# Exposure uniformity in oxidative layer etching of a TiN model film

## Problem

A planar titanium nitride film is etched in cycles. In the first step O₂ converts the top of the nitride to oxide,

$$\mathrm{TiN + O_2 \rightarrow TiO_2 + \tfrac12 N_2}.$$

In the second step a vapour removes oxide and leaves the nitride untouched. The O₂ pressure is lower at the wafer edge than at the centre. The task is to find how far this difference carries over into the etch depth.

The exposure is $E=\int p\,dt$, taken over one oxidation step. Subscripts c and e denote centre and edge, and the relative exposure error is $d=(E_e-E_c)/E_c$. Etch depth means the thickness of nitride consumed. The film is a model system, and the parameters marked as assumed belong to the model.

| Quantity | Value | Status |
|---|---|---|
| O₂ pressure at the centre, $p_c$ | 200 Pa | given |
| O₂ pressure at the edge, $p_e$ | 188 Pa | given |
| Oxidation time per cycle, $t$ | 12 s | given |
| Number of cycles, $N$ | 50 | given |
| Parabolic coefficient, $b$ | 0.002 nm²/(Pa s) | assumed |
| Oxide thickness formed per nitride thickness consumed, $\nu$ | 1.6 | assumed |
| Decay length of the logarithmic law, $L$ | 0.5 nm | assumed |
| Oxide thickness taken off by a fixed removal step, $r$ | 1.2 nm | assumed |

The film starts without oxide, and the temperature is the same everywhere.

(a) The oxidation is parabolic and each removal step clears all the oxide. Find the etch depth per cycle at the centre and its relative error at the edge.

(b) Replace the parabolic law by logarithmic growth, with its rate coefficient chosen to give the same oxide thickness at the centre. Find the relative error at the edge, and the oxide thickness at which both laws are equally sensitive to exposure.

(c) Return to parabolic oxidation, but let each removal step take off the fixed thickness $r$, or all the oxide if less than $r$ is present. Find the steady residual oxide, show that the steady cycle is stable, and find the error of the etch depth per cycle.

(d) Compare the depth differences between edge and centre after $N$ cycles.

## Solution

### Growth law and exposures

Let O₂ molecules diffuse through an oxide of thickness $x$ in a quasi-steady state. Their concentration is $Kp$ at the outer surface and zero at the nitride, where they react at once; the N₂ escapes without hindering them. With diffusivity $D$, the flux is $DKp/x$. Each molecule creates one formula unit of TiO₂ of volume $\Omega$, so that

$$\frac{dx}{dt}=\frac{\Omega DKp}{x},\qquad \frac{dx}{dE}=\frac{b}{2x},\qquad b=2\Omega DK.$$

Integration from an initial thickness $y$ to a final thickness $X$ gives

$$X^2=y^2+bE. \tag{1}$$

Pressure and time enter through their product. The two exposures are

- $E_c=p_ct$ = (200 Pa)(12 s) = 2400 Pa s,
- $E_e=p_et$ = (188 Pa)(12 s) = 2256 Pa s.

Hence $d$ = −6 %.

### (a) Parabolic growth, complete removal

Every oxidation step starts from bare nitride, $y=0$. The oxide thickness is $X=\sqrt{bE}$ and the etch depth per cycle is

$$h=\frac{\sqrt{bE}}{\nu}.$$

At the centre, $bE_c$ = (0.002 nm²/(Pa s))(2400 Pa s) = 4.80 nm². The oxide is therefore $X_c$ = 2.19 nm thick, and

$h_c$ = (2.19 nm)/1.6 = 1.37 nm.

The factor $\nu$ cancels from the relative error:

$$\frac{h_e-h_c}{h_c}=\sqrt{1+d}-1=\frac d2+O(d^2). \tag{2}$$

The first-order term is −3 %, and the full expression gives −3.05 %. The square root halves a small exposure error.

### (b) Logarithmic growth, complete removal

The comparison law has a rate that falls exponentially with thickness:

$$\frac{dx}{dE}=\kappa e^{-x/L}.$$

Starting from bare nitride, integration gives $L(e^{X/L}-1)=\kappa E$, or

$$X=L\ln(1+u),\qquad u=\frac{\kappa E}{L}.$$

At constant pressure $u=kt/L$ with $k=\kappa p$. Differentiation yields the relative sensitivity

$$\frac{E}{X}\frac{dX}{dE}=\frac{u}{(1+u)\ln(1+u)}, \tag{3}$$

and the first-order error of the etch depth is $d$ times this factor.

Equal thickness at the centre requires $u_c=e^{X_c/L}-1$. With $X_c/L$ = (2.19 nm)/(0.5 nm) = 4.38, this is $u_c$ = 79.0. The corresponding coefficient is

$\kappa=u_cL/E_c$ = 0.0165 nm/(Pa s).

The factor in (3) is then 0.225, and the first-order error is −1.35 %. The full expression,

$$\frac{h_e-h_c}{h_c}=\frac{\ln[1+u_c(1+d)]}{\ln(1+u_c)}-1,$$

gives −1.39 %.

To compare the laws at other thicknesses, set $s=X/L$, so that $1+u=e^s$. The factor in (3) becomes

$$f(s)=\frac{1-e^{-s}}{s},\qquad f'(s)=\frac{(1+s)e^{-s}-1}{s^2}<0\quad(s>0),$$

where the sign follows from $e^s>1+s$. Thus $f$ falls steadily from 1 towards 0 and crosses the parabolic value $1/2$ once. The root of $1-e^{-s}=s/2$ with $s>0$ is $s$ = 1.59, which corresponds to an oxide thickness of

(1.59)(0.5 nm) = 0.797 nm.

Thinner oxide makes the logarithmic law more sensitive than the parabolic one, and thicker oxide makes it less sensitive. The oxide in this problem lies on the thicker side.

### (c) Parabolic growth, fixed removal

Let $y_n$ be the residual oxide after cycle $n$. As long as at least $r$ is present before removal, (1) gives

$$y_{n+1}=M(y_n),\qquad M(y)=\sqrt{y^2+bE}-r. \tag{4}$$

**Steady state.** Setting $y_{n+1}=y_n=y^*$ and squaring $y^*+r=\sqrt{y^{*2}+bE}$ gives

$$y^*=\frac{bE-r^2}{2r}. \tag{5}$$

A nonzero residual requires $bE>r^2$, so the exposure must exceed

$r^2/b$ = (1.2 nm)²/(0.002 nm²/(Pa s)) = 720 Pa s.

Both positions meet this condition. Their residuals are

- centre: $y_c^*$ = (4.80 nm² − 1.44 nm²)/(2 × 1.2 nm) = 1.40 nm,
- edge: $y_e^*$ = (4.51 nm² − 1.44 nm²)/(2 × 1.2 nm) = 1.28 nm.

**Stability.** The slope of the map is

$$M'(y)=\frac{y}{\sqrt{y^2+bE}},\qquad q=M'(y^*)=\frac{y^*}{y^*+r}=\frac{bE-r^2}{bE+r^2}.$$

Since $0<q<1$, small deviations from $y^*$ die out. At the centre $q$ = 0.538, and at the edge $q$ = 0.516.

The approach from the bare film can be bounded too. On $0\le y\le y^*$ the slope rises from 0 to $q$. The mean value theorem, applied once per cycle from $y_0=0$, gives

$$0\le y^*-y_n\le q^n y^*. \tag{6}$$

**Etch depth.** In the steady cycle the residual repeats, so the oxide formed equals the oxide removed. The etch depth per cycle is

$$h=\frac r\nu,$$

which is (1.2 nm)/1.6 = 0.750 nm at both positions. The exposure does not appear in this result. The relative error is therefore zero to first order in $d$, and also for finite $d$ as long as $bE_c(1+d)>r^2$.

The plot below shows the etch depth per cycle against exposure for both growth laws with complete removal and for the steady parabolic cycle with fixed removal, at $b$ = 0.002 nm²/(Pa s), $\nu$ = 1.6, $L$ = 0.5 nm, $\kappa$ = 0.0165 nm/(Pa s) and $r$ = 1.2 nm. With fixed removal the depth follows the parabolic curve up to $r^2/b$ = 720 Pa s and is constant beyond. Between the edge and centre exposures the parabolic curve for complete removal rises most steeply, the logarithmic one rises less, and the curve for fixed removal is flat.

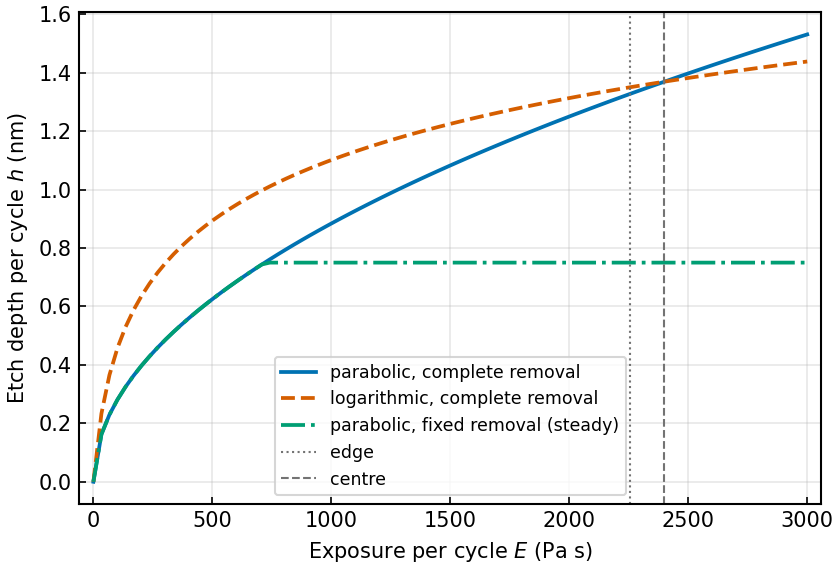

The exposure error is stored in the residual oxide instead. From (5),

$$y_e^*-y_c^*=\frac{bE_c\,d}{2r}, \tag{7}$$

which equals −0.120 nm. Iterating (4) from the bare film shows how this difference builds up:

| Cycle $n$ | $y_n$, centre (nm) | $y_n$, edge (nm) | Edge minus centre (nm) |
|---|---|---|---|
| 1 | 0.991 | 0.924 | −0.0667 |
| 2 | 1.20 | 1.12 | −0.0881 |
| 3 | 1.30 | 1.20 | −0.100 |
| 4 | 1.35 | 1.24 | −0.108 |
| Steady | 1.40 | 1.28 | −0.120 |

### (d) Depth after many cycles

With complete removal every cycle repeats the same error, and the depth difference is

$$\Delta H_N=\frac{N(X_e-X_c)}{\nu}.$$

With fixed removal, the oxide formed in $N$ cycles is the amount removed plus the residual. The consumed nitride is therefore

$$H_N=\frac{Nr+y_N}{\nu},\qquad \Delta H_N=\frac{y_{N,e}-y_{N,c}}{\nu}\;\longrightarrow\;\frac{bE_c\,d}{2r\nu}. \tag{8}$$

By (6), replacing $y_N$ by $y^*$ at the centre changes the depth after 50 cycles by at most $q^Ny^*/\nu$ = 3.16 × 10⁻¹⁴ nm. The bound at the edge is smaller.

The same balance holds for logarithmic growth with fixed removal. Its map is $M(y)=L\ln(e^{y/L}+u)-r$, and its steady residual is

$$y^*=L\ln\frac{u}{e^{r/L}-1},\qquad u>e^{r/L}-1.$$

The slope at this point is $e^{-r/L}<1$, so the cycle is stable. Both positions satisfy the condition on $u$, and the residuals differ by $L\ln(1+d)$. The depths for this case in the table below use the steady residual.

| Growth law | Removal | Depth at centre (nm) | Edge minus centre (nm) |
|---|---|---|---|
| Parabolic | complete | 68.5 | −2.09 |
| Logarithmic | complete | 68.5 | −0.954 |
| Parabolic | fixed | 38.4 | −0.0750 |
| Logarithmic | fixed | 38.1 | −0.0193 |

With complete removal the difference grows in proportion to $N$, while its relative size stays constant. With fixed removal the difference tends to a constant, and its relative size falls as $1/N$ for large $N$. Stripping the last residual oxide leaves this difference unchanged, because the strip consumes no nitride.

## Result

For a small relative exposure error $d$, the relative error of the etch depth per cycle is

$$\frac{\delta h}{h}=\begin{cases}\dfrac d2 & \text{parabolic growth, complete removal},\\[2ex] \dfrac{u\,d}{(1+u)\ln(1+u)} & \text{logarithmic growth, complete removal},\\[2ex] 0 & \text{steady cycle, fixed removal, residual oxide present}.\end{cases}$$

For the model film the first-order errors are −3 %, −1.35 % and zero. The zero refers to the depth per steady cycle; the start-up cycles leave the constant offset in (8).